# Neutralisation time of a charged plate in bipolar ionised air

**Beside "an isolated conductor": the premises.** Adding the conductivities of both ion signs gives a wrong neutralisation time. The wrong attempt and the mended derivation below start from the same four premises, which also set the range of validity of the result. Units are SI and $e$ is the elementary charge.

1. The metal plate of a charge monitor carries a charge $Q$ and stands alone in an unbounded air stream of permittivity $\varepsilon_0$. Its field $\mathbf E$ is electrostatic, with zero potential at infinity. There is no applied field and no leakage through a support, and the field of the ions' own space charge is omitted.
2. Singly charged ions have uniform densities $n_+$ and $n_-$ everywhere in the air at $t=0$, and far upstream at all times. Their mobilities $\mu_+$ and $\mu_-$ are positive constants. Diffusion, ion production and recombination are omitted.
3. The air velocity $\mathbf u$ is divergence-free and has no normal component at the metal. The ions move with $\mathbf v_\pm=\mathbf u\pm\mu_\pm\mathbf E$.
4. The plate absorbs each ion that reaches it and emits no charge.

The subscript $n$ on a vector denotes its component along the normal from the metal into the air. Gauss's law then reads

$$\oint E_n\,dA=\frac{Q}{\varepsilon_0}.\tag{1}$$

Write $\sigma_\pm=e n_\pm\mu_\pm$ for the two conductivities of the supplied air. The initial charge $Q_0$ is positive unless stated otherwise.

## The wrong attempt

**Beside "ionised air conducts" (wrong).** Positive ions drift along the field and negative ions against it, so both carry current along the field. The attempt therefore takes the current density at the plate to be

$$J_n=(\sigma_++\sigma_-)E_n.\qquad\text{(wrong)}\tag{W1}$$

Charge conservation and (1) turn this into

$$\frac{dQ}{dt}=-\oint J_n\,dA=-\frac{\sigma_++\sigma_-}{\varepsilon_0}\,Q,\qquad\text{(wrong)}\tag{W2}$$

with the solution

$$Q=Q_0e^{-t/\tau_W},\qquad \tau_W=\frac{\varepsilon_0}{\sigma_++\sigma_-}.\qquad\text{(wrong)}\tag{W3}$$

## The symptom

**Beside (W3): remove the negative ions.** With $n_-=0$, (W3) still has the positive plate discharging, with time constant $\varepsilon_0/\sigma_+$. Yet the air now holds no negative charge to deliver, and the plate emits nothing. Its charge cannot fall, so (W3) contradicts the premises.

**Beside (W2): count the arrivals.** The contradiction persists with both signs present. On the attempt's own $Q(t)$, the negative ions bring in a total charge of magnitude

$$\int_0^\infty\frac{\sigma_-}{\varepsilon_0}\,Q_0e^{-t/\tau_W}\,dt=\frac{\sigma_-}{\sigma_++\sigma_-}\,Q_0.$$

This is less than $Q_0$, although the plate ends neutral. The remainder, $Q_0\sigma_+/(\sigma_++\sigma_-)$, would have to leave the metal as positive ions, which premise 4 forbids.

## The faulty line

**Beside (W1): which densities?** Let $N_\pm(\mathbf r,t)$ be the local ion densities. By premise 3 the current density at the surface is

$$J_n=e\,(N_+\mu_++N_-\mu_-)\,E_n,\tag{2}$$

with $N_\pm$ taken at the surface. Line (W1) replaces both by their upstream values. For the repelled ions this sets up a flux $n_+\mu_+E_n$ directed out of the metal, with no source to feed it. The fault lies in (W1); the steps from there to (W3) are valid operations on a false boundary value.

## The mended derivation

**Beside "the opposite ions are attracted": at each point of the surface?** The potential is harmonic in the air, equals the plate voltage $V>0$ on the metal and vanishes at infinity. By the maximum principle it lies between $0$ and $V$ in the air, so it cannot rise on leaving the metal. Hence $E_n\ge 0$ over the whole surface, whatever its shape. No patch attracts positive ions.

**Beside "uniform ion density": why it survives near the plate.** Premises 1 and 3 give $\nabla\cdot\mathbf v_\pm=\nabla\cdot\mathbf u\pm\mu_\pm\nabla\cdot\mathbf E=0$. The continuity equation becomes

$$\frac{\partial N_\pm}{\partial t}+\mathbf v_\pm\cdot\nabla N_\pm=0,$$

so each density is constant along the paths of its own ions.

Trace backwards the path of a negative ion arriving at the plate. It cannot have begun on the metal, because the normal velocity $-\mu_-E_n$ nowhere points outwards. It leads back to the initial air or to the upstream supply, and so carries $N_-=n_-$.

A positive-ion path at a surface point with $E_n>0$ begins at that point. Zero emission means $N_+\mu_+E_n=0$ there, so $N_+=0$. Equation (2) reduces to

$$J_n=\sigma_-E_n.\tag{3}$$

**Beside "whatever its shape".** The factor $\sigma_-$ is the same at all surface points and comes out of the integral. What remains is the flux in (1):

$$\frac{dQ}{dt}=-\sigma_-\oint E_n\,dA=-\frac{\sigma_-}{\varepsilon_0}\,Q.$$

For a negative plate the two ion species exchange roles. In either case

$$\boxed{Q=Q_0e^{-t/\tau},\qquad \tau=\frac{\varepsilon_0}{e\,n\,\mu}}\tag{4}$$

where $n$ and $\mu$ belong to the ions of polarity **opposite** to the plate. The charge keeps its sign, so the argument about the sign of $E_n$ holds throughout the decay.

Both symptoms are gone. The decay rate vanishes when the opposite ions are removed, and the charge they deliver has magnitude $\int_0^\infty(|Q_0|/\tau)\,e^{-t/\tau}dt=|Q_0|$.

**Beside "whatever its capacitance".** With $Q=CV$, the current is $I=CV/\tau$. The air acts as a resistance $V/I=\tau/C$, and $C$ cancels from the product of resistance and capacitance. The voltage decays with the same $\tau$ as the charge.

For a thin disc of radius $a$, the known electrostatic solution has $C=8\varepsilon_0a$ and, on each face at distance $\rho$ from the axis,

$$E_n=\frac{Q}{4\pi\varepsilon_0a\sqrt{a^2-\rho^2}}.$$

The current crowds towards the rim, but its sum over both faces is

$$I=2\sigma_-\int_0^aE_n\,2\pi\rho\,d\rho=\frac{\sigma_-Q}{\varepsilon_0},$$

the same as for a sphere with the same charge.

**Beside "ion stream": where is the air speed?** At fixed $Q$, the tube of negative-ion paths ending on the plate carries a volume flux $\mu_-Q/\varepsilon_0$. Since $\mathbf v_-$ is divergence-free, the same flux crosses the tube far upstream, where the air has uniform speed $u_\infty$. Its cross-section there is $\mu_-Q/(\varepsilon_0u_\infty)$. At a given supplied density, a faster stream narrows the tube and leaves the current unchanged.

## The size of the error

**Beside (4): the ratio.** Let $\tau_{\rm pos}=\varepsilon_0/\sigma_-$ and $\tau_{\rm neg}=\varepsilon_0/\sigma_+$ be the time constants of a positive and a negative plate. Then

$$\frac1{\tau_W}=\frac1{\tau_{\rm pos}}+\frac1{\tau_{\rm neg}},\qquad f\equiv\frac{\tau_W}{\tau}=\frac{e\,n\,\mu}{\sigma_++\sigma_-}.$$

The wrong rate is the sum of the rates of two separate discharges. For equal conductivities $f=1/2$, and the predicted time is half the correct one.

A fall in voltage magnitude from $V_0$ to $V_1$ takes $t_1=\tau\ln(V_0/V_1)$. At the wrongly predicted time $t_W=\tau_W\ln(V_0/V_1)$, the plate still holds

$$|V(t_W)|=V_0\left(\frac{V_1}{V_0}\right)^{f}.$$

**Beside the monitor reading: numbers.** Take a model stream with assumed densities $n_+=n_-$ of 5 × 10⁴ cm⁻³ and assumed mobilities of 1.5 cm²/(V s) for the positive ions and 2.0 cm²/(V s) for the negative ions. The plate is a thin disc of assumed radius 10 cm, timed from 1000 V to 100 V in magnitude. The results belong to this model.

The capacitance is 7.08 pF and the initial charge has magnitude 7.08 nC. The positive plate draws an initial current of 1.28 nA, where (W2) claims 2.24 nA.

| Quantity | Wrong, either sign | Mended, positive plate | Mended, negative plate |
|---|---|---|---|
| Time constant (s) | 3.16 | 5.53 | 7.37 |
| Time from $V_0$ to $V_1$ (s) | 7.27 | 12.7 | 17.0 |
| Voltage magnitude at $t_W$ (V) | 100 | 268 | 373 |

The wrong time is too short by 42.9 % for the positive plate and by 57.1 % for the negative plate. It also hides the dependence on polarity: the negative plate takes longer by the factor $\mu_-/\mu_+$, here 1.33. At the moment when (W3) declares that the plate has reached 100 V, a plate of either sign still holds more than twice that voltage.

How far does the plate lag behind the wrong prediction as the decay proceeds? The plot shows $|V|$ against time on a logarithmic voltage axis, starting from $V_0$ = 1000 V in the same model stream, so that each decay is a straight line and the slope of the wrong one is the sum of the two mended slopes. The wrong line reaches $V_1$ at $t_W$ = 7.27 s, when the positive plate still holds 268 V and the negative plate 373 V in magnitude; they reach $V_1$ only at 12.7 s and 17.0 s respectively.

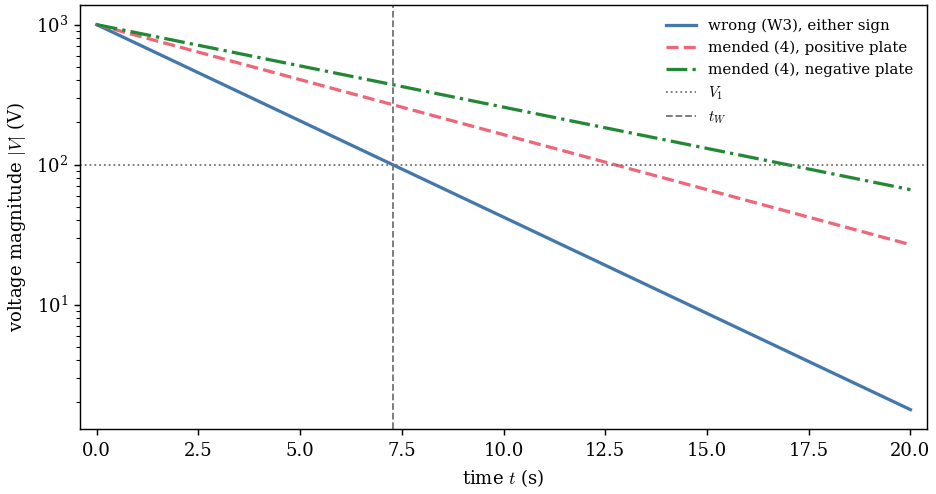

